\textbf{Lecturer.} Take a crossbar with $M$ rows, all driven at voltage $V$, and $N$ columns, each grounded at one end. Every cell is an ohmic conductance $G$, and every wire segment has resistance $r$. One segment lies between neighbouring cells, one between each driver and its first cell, and one between each ground and its nearest cell. Sources and grounds are ideal, and the currents are steady. I count columns $j=1,\dots,N$ from the drivers and rows $i=1,\dots,M$ from the grounds. With $\rho=rG$, the fraction of the ideal current $MGV$ missing from column $N$ is, to first order,
\begin{equation}
\delta_1=\rho\left[\frac{N(N+1)}{2}+\frac{(M+1)(2M+1)}{6}\right].
\label{first}
\end{equation}

\textbf{Student.} Which assumption in that formula should I attack?

\textbf{Lecturer.} The one about the currents in the wires. Let $y_{ij}=I_{ij}/(GV)$ be the cell current divided by its ideal value. On a row, the current bound for column $j'$ shares $\min(j,j')$ segments with the path from the driver to column $j$. The same counting holds on a column, measured from ground. Subtracting both wire drops from $V$ gives
\begin{equation}
y_{ij}=1-\rho\left[\sum_{j'=1}^{N}\min(j,j')\,y_{ij'}+\sum_{i'=1}^{M}\min(i,i')\,y_{i'j}\right].
\label{full}
\end{equation}
This is Kirchhoff's and Ohm's laws with nothing dropped. The assumption enters when I set $y=1$ inside the brackets: the wires are taken to carry the currents of undisturbed cells.

\textbf{Student.} That contradicts the answer. You compute the drops with full currents and then conclude that the currents are not full.

\textbf{Lecturer.} Yes, and the contradiction is of second order in $\rho$. First let me finish the first pass. The sum over a wire with $N$ cells is
\begin{equation}
s_N(j)=\sum_{j'=1}^{N}\min(j,j')=\frac{j(j+1)}{2}+j(N-j)=\frac{j(2N+1-j)}{2}.
\end{equation}
So the first pass gives $y_{ij}=1-\rho\,[s_N(j)+s_M(i)]$. At $j=N$, averaged over the rows, the two sums become
\begin{equation}
a=s_N(N)=\frac{N(N+1)}{2},\qquad
b=\frac1M\sum_{i=1}^{M}s_M(i)=\frac{(M+1)(2M+1)}{6},
\end{equation}
and $\delta_1=\rho(a+b)$ is Eq.~\eqref{first}.

\textbf{Student.} Now drop the assumption. Put the reduced currents back into the wires.

\textbf{Lecturer.} Insert the first-pass $y$ into the brackets of Eq.~\eqref{full}. With $t_N(j)=\sum_{j'}\min(j,j')\,s_N(j')$, and $t_M(i)$ defined in the same way, the result is
\begin{equation}
y_{ij}=1-\rho\,[s_N(j)+s_M(i)]+\rho^2\,[t_N(j)+2s_N(j)s_M(i)+t_M(i)].
\label{second}
\end{equation}

\textbf{Student.} Why is the product of row and column sums doubled? It looks like double counting.

\textbf{Lecturer.} It has two separate sources. The column drops reduce the currents that load the row wire, which contributes $s_N(j)s_M(i)$. The row drops reduce the currents that load the column wire, which contributes the same product again.

Now set $j=N$ and average over $i$. Since $\min(N,j)=j$, the row term is
\begin{equation}
c=t_N(N)=\sum_{j=1}^{N}j\,s_N(j)=\frac{N(N+1)(5N^2+5N+2)}{24}.
\end{equation}
For the column term, summing $\min(i,i')$ over $i$ gives $s_M(i')$, so
\begin{equation}
d=\frac1M\sum_{i=1}^{M}t_M(i)=\frac1M\sum_{i'=1}^{M}s_M(i')^2=\frac{(M+1)(2M+1)(2M^2+2M+1)}{30}.
\end{equation}
The loss through second order is therefore
\begin{equation}
\delta_2=\rho(a+b)-\rho^2(c+2ab+d).
\label{corrected}
\end{equation}
All four coefficients are positive, so the correction lowers the predicted loss. Weaker cell currents produce weaker wire drops.

\textbf{Student.} A minus sign is cheap. How much does it matter in an actual array size?

\textbf{Lecturer.} Take 32 rows and 512 columns of MgO tunnel junctions, each modelled as an ohmic cell of 10~$\mu$S, with 0.1~$\Omega$ per segment. The input voltage cancels from the fraction. The numbers for the farthest column are:

\begin{center}
\begin{tabular}{lr}
Quantity & Percent of ideal current\\
\hline
First-order loss $\delta_1$ & 13.2\\
Correction $\rho^2(c+2ab+d)$ & 1.45\\
Loss through second order $\delta_2$ & 11.7
\end{tabular}
\end{center}

The correction removes 11.0\,\% of the first-order loss itself.

\textbf{Student.} Is that the long rows or the short columns?

\textbf{Lecturer.} The rows. The term $\rho^2c$, which contains no column resistance, supplies 99.3\,\% of the correction. Here each row wire feeds 512 cells, while each column wire collects from 32.

\textbf{Student.} But your second pass still puts approximate currents into the wires. Why should the third pass not undo the second?

\textbf{Lecturer.} Because we can bound everything that follows. Repeating the substitution generates a series in $\rho$. Each new term is obtained from the previous one by applying the two sums in Eq.~\eqref{full} and multiplying by $-\rho$. That step enlarges the greatest magnitude among the entries by at most the factor
\begin{equation}
q=\rho\max_{i,j}\,[s_N(j)+s_M(i)]=\frac{\rho}{2}\,[N(N+1)+M(M+1)],
\end{equation}
because $s_N(j)$ and $s_M(i)$ both grow up to the far ends of their wires. If $q<1$, the series converges to the solution of Eq.~\eqref{full}. The zeroth term is 1, so the terms from third order onward satisfy
\begin{equation}
|\delta-\delta_2|\le q^3+q^4+\cdots=\frac{q^3}{1-q},
\label{bound}
\end{equation}
where $\delta$ is the loss from the full equations. Averaging over rows cannot increase this bound.

\textbf{Student.} And its value here?

\textbf{Lecturer.} For this array $q=$ 0.132, and the bound is 0.264\,\% of the ideal current. That is smaller than the second-order correction. The full solution therefore lies between 11.5\,\% and 12.0\,\%, and the first-order value lies above that interval.

How far can each approximation be trusted as the rows grow longer? The plot compares $\delta_1$ and $\delta_2$ with the loss $\delta$ from the full equations as $N$ varies, with $M=$ 32 rows, $G=$ 10~$\mu$S and $r=$ 0.1~$\Omega$ held fixed. The first-order curve runs above the full solution and the second-order curve below it, and both separate from it visibly in the longest rows, the first-order curve by more.

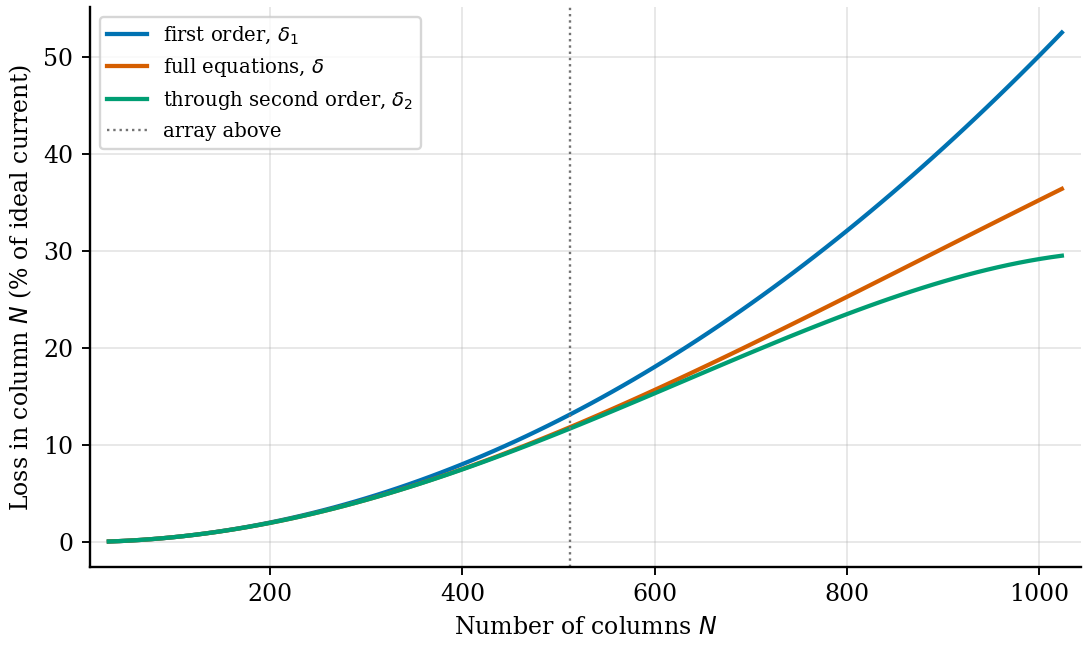

\textbf{Student.} Then the rule that the tolerable size of a square array scales as $1/\sqrt{rG}$ must fail too. It came from the first-order formula.

\textbf{Lecturer.} Test it. Put $M=N$ and let $N$ grow while $x=\rho N^2$ stays fixed. The leading powers in Eq.~\eqref{corrected} give
\begin{equation}
\delta_2=\frac{5x}{6}-\frac{27x^2}{40}.
\end{equation}
Set this equal to a tolerated loss $\varepsilon$, with $27\varepsilon/10\le 25/36$ so that the root is real. The root that vanishes with $\varepsilon$ is
\begin{equation}
x=\frac{20}{27}\left[\frac56-\sqrt{\frac{25}{36}-\frac{27\varepsilon}{10}}\right],
\qquad N=\sqrt{\frac{x}{rG}}.
\end{equation}
At fixed $\varepsilon$, $x$ is a fixed number, so the scaling survives the correction.

\textbf{Student.} So nothing changes for the designer?

\textbf{Lecturer.} The prefactor changes. First order alone would give $x=6\varepsilon/5$. The subtracted term makes $\varepsilon<5x/6$, hence $x>6\varepsilon/5$. For the same tolerated loss, the second-order formula allows a larger square array than the first-order formula does.